Question

Why does Σ = δΦ/δG conserve particle number and energy, and why does G₀W₀ not?

I am computing the steady current through a GaAs quantum dot, modelled as one Anderson level between two biased leads. With a G₀W₀ self-energy my two currents into the dot do not cancel: I_L + I_R ≠ 0. How do the conservation laws follow from a functional Φ on the time contour, at which step is self-consistency used, and what does this imply for I_L + I_R in G₀W₀ and in self-consistent GW?

Answer

Two symmetries of Φ give two identities between Σ[G] and the G from which it is built. The Dyson equation turns them into conservation laws if it is solved by that same G.

1. Premises and conventions

Set ħ = 1, and read ∑ as a sum and Σ as a self-energy. Fermions occupy a finite set of orthonormal orbitals i, with spin included in the label, and

H(t) = ∑_ij h_ij(t) c†_i c_j + H_int,
H_int = ½ ∑_ij v_ij c†_i c†_j c_j c_i.

The matrix h is Hermitian and differentiable in t. The interaction v is real, symmetric, instantaneous and independent of time.

The contour runs forward from t₀, back to t₀, and down to t₀ − iβ, where β is the inverse temperature of the initial state. Write 1 = (i, z) for an orbital and a contour time, and ∫d1 for the orbital sum and the contour integral. A star denotes the convolution (A∗B)(1,2) = ∫d3 A(1,3)B(3,2). The trace tr runs over orbitals, and Tr over orbitals and contour times.

The Green function is G(1,2) = −i⟨T c(1)c†(2)⟩, with T the contour ordering. The component G^< has its second argument later on the contour, G^> its first. With z⁺ just after z, G(z,z⁺) = G^<(t,t) = iρ(t), where ρ_ij = ⟨c†_j c_i⟩. The Dyson equations, as matrices in the orbitals, are

i∂_z G(z,z′) − h(z)G(z,z′) = δ(z,z′) + (Σ∗G)(z,z′),   (1)

−i∂_z′ G(z,z′) − G(z,z′)h(z′) = δ(z,z′) + (G∗Σ)(z,z′).   (2)

Here Σ includes the Hartree term. Two premises define the approximation.

(A) Φ[G] is a weighted sum of closed, connected, two-particle-irreducible diagrams made of G lines and lines v(1,2) = v_ij δ(z₁,z₂). The functional Σ[G] is its derivative:

δΦ = ∫d1 d2 Σ(1,2) δG(2,1⁺).   (3)

(B) The G that solves (1) and (2) is also the G inserted into Σ[G].

GW satisfies (A). Define P(1,2) = −iG(1,2)G(2,1) and W = v + v∗P∗W, both symmetric in their arguments, and take

Φ = −(i/2) ∫d1 d2 G(1,1⁺) v(1,2) G(2,2⁺) − ∑_m (1/2m) Tr (v∗P)^m,

with m = 1, 2, … Varying the m-th ring gives m equal terms, so the series changes by −½ Tr(W∗δP). The two G factors in P contribute equally, and (3) yields

Σ(1,2) = −iδ(1,2) ∫d3 v(1,3)G(3,3⁺) + iG(1,2)W(1,2).   (4)

2. Gauge invariance

Let Λ(1) be smooth and vanish outside an interval of the forward branch. Replace

G(1,2) → exp[iΛ(1)] G(1,2) exp[−iΛ(2)].

At each end of an interaction line one G line arrives and one leaves, with the same orbital and time. Their phases cancel, so every diagram of Φ is unchanged. To first order δG(2,1) = i[Λ(2) − Λ(1)]G(2,1). Insert this in (3) and exchange the names 1 and 2 in the term with Λ(2):

0 = −i ∫d1 Λ(1) ∫d2 [Σ(1,2)G(2,1⁺) − G(1,2)Σ(2,1⁺)].

Since Λ is arbitrary in that interval,

∫d2 [Σ(1,2)G(2,1⁺) − G(1,2)Σ(2,1⁺)] = 0.   (5)

In real time this reads (Σ∗G − G∗Σ)^<_ii(t,t) = 0 for each orbital i. The Dyson equation has not been used: (5) holds for any G paired with its own Σ[G].

3. The continuity equation

Subtract (2) from (1) and take the lesser component, which contains no delta function:

i(∂_t + ∂_t′)G^< − h(t)G^< + G^< h(t′) = (Σ∗G − G∗Σ)^<.

At t′ = t the two derivatives combine into the total derivative of G^<(t,t) = iρ(t). Therefore

dρ/dt = −i[h,ρ] − (Σ∗G − G∗Σ)^<(t,t).   (6)

By (B), the pair Σ, G in (6) is the pair in (5), so the last term has no diagonal elements. Because h and ρ are Hermitian, the occupation n_i = ρ_ii obeys

dn_i/dt = ∑_j J_ij,   J_ij = 2 Im(h_ij ρ_ji) = −J_ji.   (7)

This is the continuity equation, with J_ij the particle current from j to i. Summing over i and using the antisymmetry of J gives dN/dt = 0 for N = tr ρ.

4. Time reparametrisation and energy

First we need the interaction energy in terms of Σ and G. The Heisenberg equation is i dc_i/dt = ∑_j h_ij c_j + [c_i, H_int]. Each term of H_int has two annihilators, so ∑_i c†_i [c_i, H_int] = 2H_int. Apply the Heisenberg equation to G^<_ij(t,t′) = i⟨c†_j(t′)c_i(t)⟩ and compare with (1): this gives tr (Σ∗G)^<(t,t) = 2i⟨H_int⟩. We adopt this relation as the definition of the energy for the approximate Σ too:

E = tr(hρ) + E_int,   E_int(t) = −(i/2) tr (Σ∗G)^<(t,t).   (8)

Now let w(z) be a smooth map of the forward branch onto itself, with ẇ = dw/dz > 0, equal to the identity outside an interval. Replace

G(z,z′) → ẇ(z)^(1/4) G(w(z),w(z′)) ẇ(z′)^(1/4).   (9)

An instantaneous interaction line carries one time integral, and four ends of G lines meet at that time. They supply four factors ẇ^(1/4), which turn dz into dw. Since v does not depend on time, renaming w as z restores the original diagram. The map preserves the contour ordering, including the prescription z⁺, so Φ is invariant.

Put w = z + θ(z) with θ small. To first order

δG(z,z′) = [θ(z)∂_z + θ(z′)∂_z′ + ¼ dθ(z)/dz + ¼ dθ(z′)/dz′] G(z,z′).

The jump of G at z = z′ contributes a term proportional to [θ(z) − θ(z′)]δ(z,z′), which vanishes. Insert δG in (3). The terms that act on the second argument of G produce Σ∗G. Those that act on the first produce G∗Σ, by cyclicity of the trace. The result is

0 = ∫dt [θ(t) Y(t) + ¼ (dθ/dt) tr (Σ∗G + G∗Σ)^<(t,t)],

where

Y(t) = tr [∂_t′ (Σ∗G)^<(t,t′) + ∂_t (G∗Σ)^<(t,t′)] at t′ = t.

Integrate the second term by parts; θ vanishes at the ends of the interval. By (5) the traces of (Σ∗G)^< and (G∗Σ)^< at equal times agree, and by (8) each is 2iE_int. Since θ is arbitrary,

Y = ¼ (d/dt) tr (Σ∗G + G∗Σ)^<(t,t) = i dE_int/dt.   (10)

So far this section has used (A) and the definition (8). With (B) we can evaluate Y a second way, from (1) and (2):

∂_t′ (Σ∗G)^< = i∂_t∂_t′ G^< − h(t) ∂_t′ G^<,
∂_t (G∗Σ)^< = −i∂_t∂_t′ G^< − (∂_t G^<) h(t′).

The mixed derivatives cancel in the sum, leaving Y = −i tr(h dρ/dt). Comparison with (10) gives tr(h dρ/dt) + dE_int/dt = 0. Differentiating (8) then yields

dE/dt = tr(ρ dh/dt).   (11)

The energy changes by the work done through h, and it is constant when h is constant. Equations (7) and (11) hold for the Hamiltonian of section 1 under (A) and (B), at any strength of the interaction or the drive.

In a one-shot scheme, G solves (1) and (2) with Σ = Σ[G₀] for some input G₀, and (B) is dropped. Identity (5) then holds for the pair Σ, G₀. Subtracting it from the diagonal of (6) leaves a source −(Σ∗D − D∗Σ)^<_ii(t,t) in (7), with D = G − G₀.

5. The dot between two leads

Take one level ε_d with H_int = U n↑n↓, so that v↑↓ = U and v↑↑ = v↓↓ = 0. Couple it to noninteracting leads α = L, R. From here on G and Σ are the dot's functions for one spin, and the two spins are taken to be equivalent.

Let d label the dot orbital and let g_k be the Green function of the uncoupled lead orbital k. The lead rows of (1) give G_kd = g_k h_kd ∗ G. Hence ∑_k h_dk G_kd = Σ_α∗G, where Σ_α = ∑_k h_dk g_k h_kd and k runs over lead α. Equation (2) gives G∗Σ_α in the same way. The particle current ∑_k J_dk from lead α is therefore Q[Σ_α], where

Q[B] = −(B∗G − G∗B)^<(t,t).

Now let the leads become wide continua with level widths Γ_α and Fermi functions f_α(ω):

Σ_α^R = −iΓ_α/2,   Σ_α^< = iΓ_α f_α,   Σ_α^> = −iΓ_α(1 − f_α).

Superscripts R and A mean retarded and advanced. Assume a steady state with no memory of the initial state, and define B(ω) = ∫dt exp(iωt) B(t). The Langreth rule (B∗G)^< = B^R G^< + B^< G^A, together with B^R − B^A = B^> − B^< and its counterpart for G, gives

Q[B] = ∫(dω/2π) [B^< G^> − B^> G^<].   (12)

In this state G^≷ = |G^R|² (Σ_L + Σ_R + Σ)^≷, so Q[Σ_L] + Q[Σ_R] + Q[Σ] = 0. Define I_α = 2e Q[Σ_α], the particle current into the dot for both spins times the elementary charge e > 0. Then

I_L + I_R = −2e Q[Σ].   (13)

6. Self-consistent GW

Identity (5) says Q[Σ] = 0, so I_L + I_R = 0 at any bias. The cancellation can also be followed in (12). The correlation part of (4) has the components

Σ^≷(t) = iG^≷(t)W^≷(t),   P^≷(t) = −iG^≷(t)G^≶(−t).   (14)

In spin space v has eigenvalues ±U, and the equal-spin element of W is the mean over these two channels. In each channel the Langreth rules give W^≷ = |W^R|² P^≷, so

W^≷(ν) = K(ν)P^≷(ν),   K = ½U² (1/|1 − UP^R|² + 1/|1 + UP^R|²).

Write (12) as an integral over time, insert (14), and use P^<(−t) = P^>(t). The G inside Σ joins the outer G to form a bubble:

Q[Σ] = −∫(dν/2π) [W^< P^> − W^> P^<] = −∫(dν/2π) K [P^< P^> − P^> P^<] = 0.

Premise (B) enters when the G inside Σ is taken to be the outer G, so that the two form the bubble P with P^<(−t) = P^>(t).

7. G₀W₀

Put Γ = Γ_L + Γ_R and F(ω) = (Γ_L f_L + Γ_R f_R)/Γ. Take zero temperature and let the Hartree level ε = ε_d + Un, with n the input occupation per spin, lie between the chemical potentials: μ_R < ε < μ_L. Then F is 1 below μ_R, Γ_L/Γ inside this window, and 0 above μ_L.

A one-shot scheme is defined by its input. Choose the Hartree Lorentzian of width Γ, with F(ω) replaced by its value at the level, n = Γ_L/Γ:

G₀^<(t) = in exp(−iεt − Γ|t|/2),
G₀^>(t) = −i(1 − n) exp(−iεt − Γ|t|/2).

Equation (14) gives P^<(t) = P^>(t) = −in(1 − n) exp(−Γ|t|). Since P^R(t) is P^> − P^< for t > 0, it vanishes, and K = U². With Δ² = U²n(1 − n),

Σ^<(t) = inΔ² exp(−iεt − 3Γ|t|/2),
Σ^>(t) = −i(1 − n)Δ² exp(−iεt − 3Γ|t|/2).

The Hartree term is already in ε, and the exchange term vanishes because v↑↑ = 0. With x = ω − ε, Fourier transformation gives

Σ^< = inγ,   Σ^> = −i(1 − n)γ,   γ(x) = 3ΓΔ²/(x² + 9Γ²/4),

and the retarded correlation part Δ²/(x + 3iΓ/2). The Dyson equation is then solved by

G^R = 1/[x + iΓ/2 − Δ²/(x + 3iΓ/2)],
G^< = i|G^R|² (ΓF + γn),
G^> = −i|G^R|² [Γ(1 − F) + γ(1 − n)].

Inserting these in (12) and restoring ħ gives

I_α = (2eΓ_α/ħ) ∫(dx/2π) |G^R|² [Γ(f_α − F) + γ(f_α − n)].   (15)

The terms in f_α − F cancel in the sum over the leads, so

I_L + I_R = (2eΓ/ħ) ∫(dx/2π) S(x) (F − n),   (16)

S(x) = |G^R|²γ = 3ΓΔ²/[(x² − Ω²)² + 4Γ²x²],   Ω² = Δ² + 3Γ²/4.

The fixed self-energy thus feeds the dot at energies with F < n and drains it at energies with F > n. Because S is even, the two effects cancel for n = 1/2 and a window centred on ε, so that symmetric case does not reveal the violation.

The integral of 1/[(x² − Ω²)² + 4Γ²x²] over all x is π/(2ΓΩ²), so ∫(dx/2π) S = 3Δ²/(4Ω²). As Γ → 0 at fixed Δ, S vanishes away from x = ±Δ and each of these two peaks carries weight 3/8. If the lower peak lies inside the window and the upper one above μ_L, the factor F − n is 0 at the first and −n at the second. To leading order in Γ, (16) becomes

I_L + I_R = −(3/4) eΓ_L/ħ.   (17)

8. Numbers for a GaAs dot

Model the dot as a conducting disc of assumed radius a = 100 nm in a uniform dielectric, with U = e²/(8ε_r ε₀ a), where ε₀ is the vacuum permittivity. For ε_r take the static dielectric constant of GaAs, 12.87 (compiled value at 300 K, Rakita 2019), assumed to apply unchanged to the zero-temperature model. Assume Γ_L = 0.02 meV and Γ_R = 0.02 meV. Apply a bias (μ_L − μ_R)/e = 2 mV, with the gate set so that μ_L − ε = 0.4 meV. The results below belong to this model.

These inputs give n = 1/2, U = 1.76 meV and Δ = 0.879 meV. The window extends from 1.60 meV below ε to 0.4 meV above it, so it contains the lower peak and excludes the upper one. Numerical integration of (15) and (16) gives, for G₀W₀ with the input of section 7,

I_L = 0.700 nA,
I_R = −4.22 nA,
I_L + I_R = −3.52 nA.

The weak-coupling formula (17) gives −3.65 nA for the sum. In G₀W₀ more electrons leave through the right lead than enter from the left, and the self-energy creates 83 % of that outflow. For the same dot at the same bias, any steady solution of self-consistent GW satisfies (5), and by (13) it has I_L + I_R = 0.

Equation (16) ties the G₀W₀ violation to the position of the two peaks of S relative to the bias window, and the plot shows this by following I_L, I_R and their sum as the gate moves the level, at a fixed bias of 2 mV with Γ_L = Γ_R = 0.02 meV and Δ = 0.879 meV. While only the lower peak lies inside the window, the sum stays near the weak-coupling value (17); it passes through zero for the centred window, μ_L − ε = 1.0 meV, and is positive when only the upper peak lies inside. In self-consistent GW the sum is zero at every gate setting.

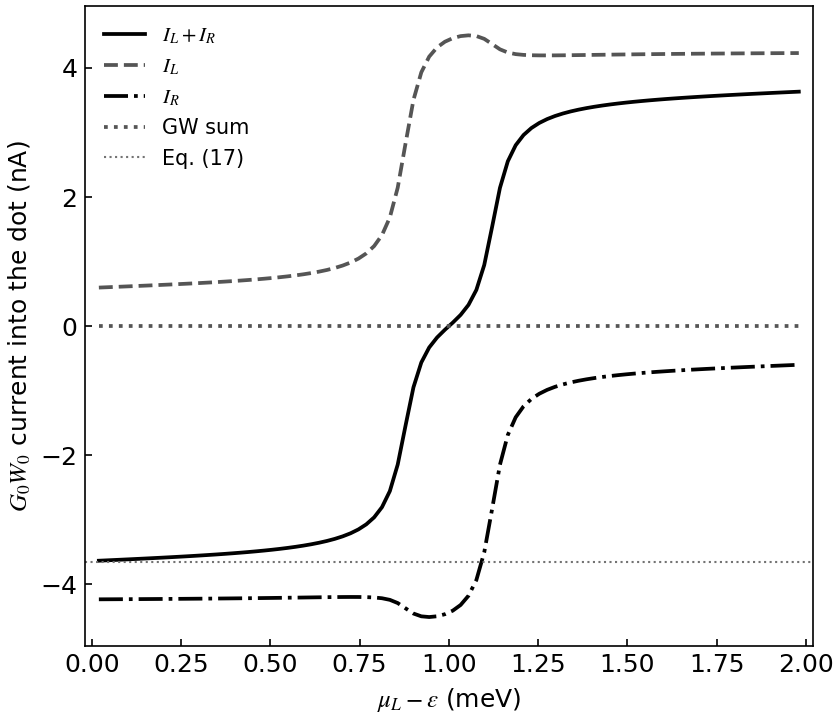

